**Pore fraction of a bond formed by compound growth in a rigid gap**

**Statement**

Let solid or liquid A and B react completely to a compound according to

x A + y B → AₓBᵧ.

If the gap and the outline of the bond keep their dimensions, the reacted zone has the pore fraction

f = 1 − v_C/S, with S = x v_A + y v_B. (1)

Here v_A and v_B are the volumes per atom of the pure reactants, and v_C is the volume per formula unit of the pore-free compound. For 3 Ni + 4 Sn → Ni₃Sn₄ the coefficients are x = 3 and y = 4, so that

f = 1 − v(Ni₃Sn₄)/[3 v(Ni) + 4 v(Sn)].

The same f is the fractional volume loss of the reaction. The rigid gap turns this loss into pores.

**Conventions and premises**

- All three volumes are taken at the temperature and pressure of the reaction, and each reactant is taken in the phase in which it is consumed. They stay constant during the reaction.
- The reactants are free of pores at the start. No A or B enters or leaves the bond.
- The compound has the fixed composition AₓBᵧ, and A and B do not dissolve in each other outside it.
- The reacted zone is the compound together with all pores. Its volume is therefore the volume of the bond minus that of unreacted A and unreacted B.
- Pore volume counts as pore volume whether the pore is empty or holds gas.
- S ≥ v_C. If S were smaller than v_C, equation (1) would give a negative number, which is no pore fraction.

Molar volumes may replace the volumes per atom and per formula unit, because the Avogadro constant cancels in v_C/S.

**Numbers for a model bond**

The model has the stoichiometry of Ni₃Sn₄. Its volumes are assumed: v_A = 11 Å³, v_B = 28 Å³ and v_C = 126 Å³. The reactants of one formula unit then fill S = 145 Å³, and equation (1) gives

f = 13.1 %.

This is the pore fraction of the model, since it rests on the assumed volumes.

**First derivation: volume balance of the whole bond**

This route compares the bond before and after reaction and makes no use of the path between the two states.

Step 1. Let the bond contain N_A atoms of A and N_B atoms of B. Before the reaction there are no pores, so the volume of the bond is

V₀ = N_A v_A + N_B v_B.

Step 2. Let n formula units have formed. They have used x n atoms of A and y n atoms of B. The bond now holds

- unreacted A, of volume (N_A − x n) v_A,
- unreacted B, of volume (N_B − y n) v_B,
- compound, of volume n v_C,
- pores, of volume V_p.

Step 3. The gap and the outline are fixed, so these four volumes add up to V₀:

(N_A − x n) v_A + (N_B − y n) v_B + n v_C + V_p = N_A v_A + N_B v_B.

The terms in N_A and N_B cancel. What remains is

V_p = n (x v_A + y v_B − v_C) = n (S − v_C).

Step 4. The reacted zone is the compound plus the pores. Its volume is

V_R = n v_C + V_p = n S.

This equals the volume that the consumed atoms filled before they reacted.

Step 5. The pore fraction is the ratio

f = V_p/V_R = n (S − v_C)/(n S) = 1 − v_C/S.

The number n has cancelled. The mean pore fraction of the reacted zone is thus the same at every stage of the reaction, from the first formula unit to the last. ∎

**Second derivation: atom balances at two moving interfaces**

This route follows a growing layer. It sets up no volume balance. The pore fraction appears as the condition under which the interfaces can move at all.

Step 1, geometry. Let ζ be the position across the gap, measured from a fixed wall. Pure A lies at ζ < a(t), pure B at ζ > b(t), and the porous compound between them. Unreacted A and B are at rest. In a bond with two mirror-image A faces, the treatment applies to one half, and the mid-plane of the gap takes the place of the second wall.

Let φ be the solid fraction of the layer, the same at all depths and times. The layer then holds

g = φ/v_C

formula units per unit volume, pores included. Its atom densities are x g for A and y g for B. All densities and fluxes are averages over the cross-section.

Step 2, fluxes in the layer. Let J_A and J_B be the atom fluxes relative to the walls, positive from A towards B. The atom densities inside the layer do not change with time. By the continuity equation, J_A and J_B therefore do not depend on ζ.

Step 3, balance at an interface. Consider an interface that moves with velocity u and stores no atoms. In its own frame, the flux that arrives from the left, J⁻ − c⁻u, equals the flux that leaves to the right, J⁺ − c⁺u. Hence

(c⁺ − c⁻) u = J⁺ − J⁻. (2)

Step 4, four conditions. Write a′ and b′ for the velocities of the interfaces. In the pure phases the fluxes are zero, and the densities are 1/v_A and 1/v_B. Equation (2) gives

- for A at ζ = a: (x g − 1/v_A) a′ = J_A,
- for B at ζ = a: y g a′ = J_B,
- for A at ζ = b: x g b′ = J_A,
- for B at ζ = b: (y g − 1/v_B) b′ = J_B.

Step 5, elimination of the fluxes. Equating the two expressions for J_A, and then the two for J_B, gives

−a′/v_A = x g (b′ − a′),
b′/v_B = y g (b′ − a′). (3)

Step 6, condition for growth. Multiply the first line of (3) by v_A and the second by v_B, then add:

b′ − a′ = g (x v_A + y v_B)(b′ − a′) = g S (b′ − a′).

A growing layer has b′ − a′ > 0. Division by this factor leaves g S = 1. Thus

φ = g v_C = v_C/S, and f = 1 − φ = 1 − v_C/S.

The same condition follows from a determinant. With the fluxes eliminated, the conditions are two homogeneous linear equations for a′ and b′:

(x g − 1/v_A) a′ − x g b′ = 0,
y g a′ + (1/v_B − y g) b′ = 0.

Their determinant is (g S − 1)/(v_A v_B). It vanishes at g = 1/S, and there the equations have a solution other than a′ = b′ = 0. ∎

**What the second route adds**

With g = 1/S, equations (3) give the two velocities in terms of the growth rate b′ − a′:

a′ = −(x v_A/S)(b′ − a′), b′ = (y v_B/S)(b′ − a′).

The layer advances into A and into B in the ratio x v_A : y v_B. In the model, 22.8 % of the zone thickness lies where A was, and the rest lies where B was.

The fluxes follow as J_A = x b′/S and J_B = y a′/S. Inserting the velocities gives

v_A J_A + v_B J_B = 0.

This relation does not prescribe which element diffuses faster through the compound. Let j_A and j_B be the fluxes relative to the compound skeleton, and let the skeleton drift with velocity U relative to the walls. Then J_A = j_A + x g U and J_B = j_B + y g U. Because g S = 1, the relation is fulfilled by

U = −(v_A j_A + v_B j_B).

The relation can thus be fulfilled for any ratio of the diffusion fluxes, and f does not depend on that ratio.

**What each route assumes**

Both routes use the premises listed at the start: conserved atoms, constant volumes v_A, v_B and v_C, a compound of fixed composition, dense reactants and a fixed envelope. They differ in the rest.

The first route assumes nothing about the shape of the bond, the rate of reaction, the transport of atoms or the place of the pores. Pores may be spread out, gathered in one plane, or enclosed by remaining liquid. In return, it yields the mean over the reacted zone and says nothing about the local pore fraction.

The second route assumes in addition

- flat interfaces and transport along one direction,
- unreacted A and B at rest, so that no liquid B flows into the pores,
- a solid fraction that is uniform in depth and constant in time,
- a skeleton that is free to drift with the velocity U.

In return, it yields the local pore fraction, the ratio of the two interface velocities and the relation between the fluxes. If the pores gather in one plane, φ is not uniform and the second route does not apply as written. The first route still gives the mean.

**Consequences**

*Thickness budget.* Let a layer of B with thickness h lie between two A faces and be consumed completely, with the lateral outline fixed. Per unit area, h/(y v_B) formula units form. Hence

- consumed thickness of A, both faces together: h x v_A/(y v_B),
- thickness of the reacted zone: L = h S/(y v_B),
- thickness of the compound if it were free of pores: h v_C/(y v_B),
- pore volume per unit area: h (S − v_C)/(y v_B) = f L.

For h = 800 nm the model gives, in this order, 235.7 nm, 1035.7 nm, 900.0 nm and 135.7 nm.

*Reference volume.* The pore volume divided by the original volume of B is f S/(y v_B). Since S exceeds y v_B, this ratio is larger than f whenever f > 0. In the model it is 17.0 %, against f = 13.1 %. Equation (1) refers to the whole reacted zone, which includes the space of the consumed A.

*Partial settling.* Suppose that the gap closes during the reaction, so that the reacted zone loses the fraction σ of its volume S per formula unit, with 0 ≤ σ ≤ f. The compound still fills v_C. The pore fraction becomes

f_σ = 1 − v_C/[S (1 − σ)] = (f − σ)/(1 − σ).

It equals f for the rigid gap and falls to zero at σ = f, where settling has taken up the whole volume loss. A settling of 5 % leaves the model with a pore fraction of 8.53 %.

*Sensitivity.* From equation (1), v_C ∂f/∂v_C = −v_C/S = −(1 − f). Raising v_C by one percent at fixed S lowers the pore fraction of the model by 0.869 percentage points, which is 6.63 % of f itself. For f > 0 and fixed S, the relative error of f is that of v_C multiplied by −(1 − f)/f.

The compound volume v_C is varied in the plot of the pore fraction f_σ, for the rigid gap and for settlings σ of 5 % and 10 %, with v_A = 11 Å³ and v_B = 28 Å³ held fixed. Each line falls linearly as v_C grows, and a larger settling gives a lower pore fraction at the same v_C. The vertical line marks the model value v_C = 126 Å³.

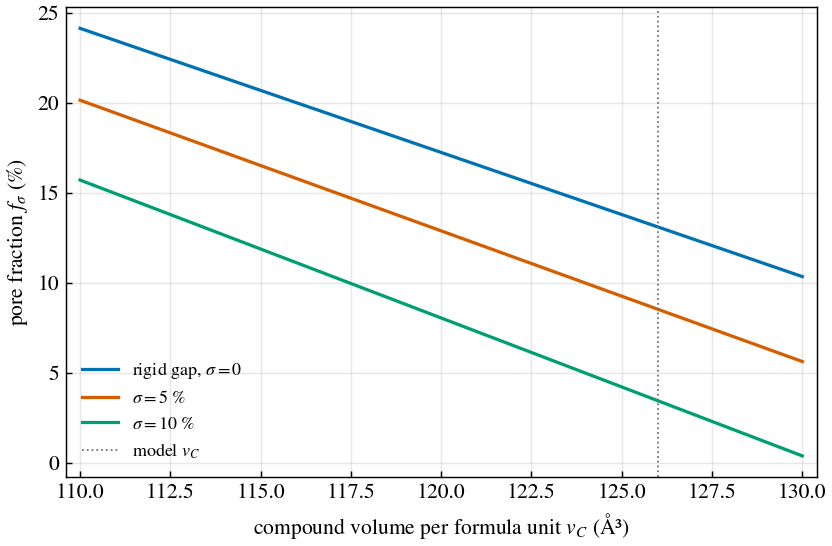

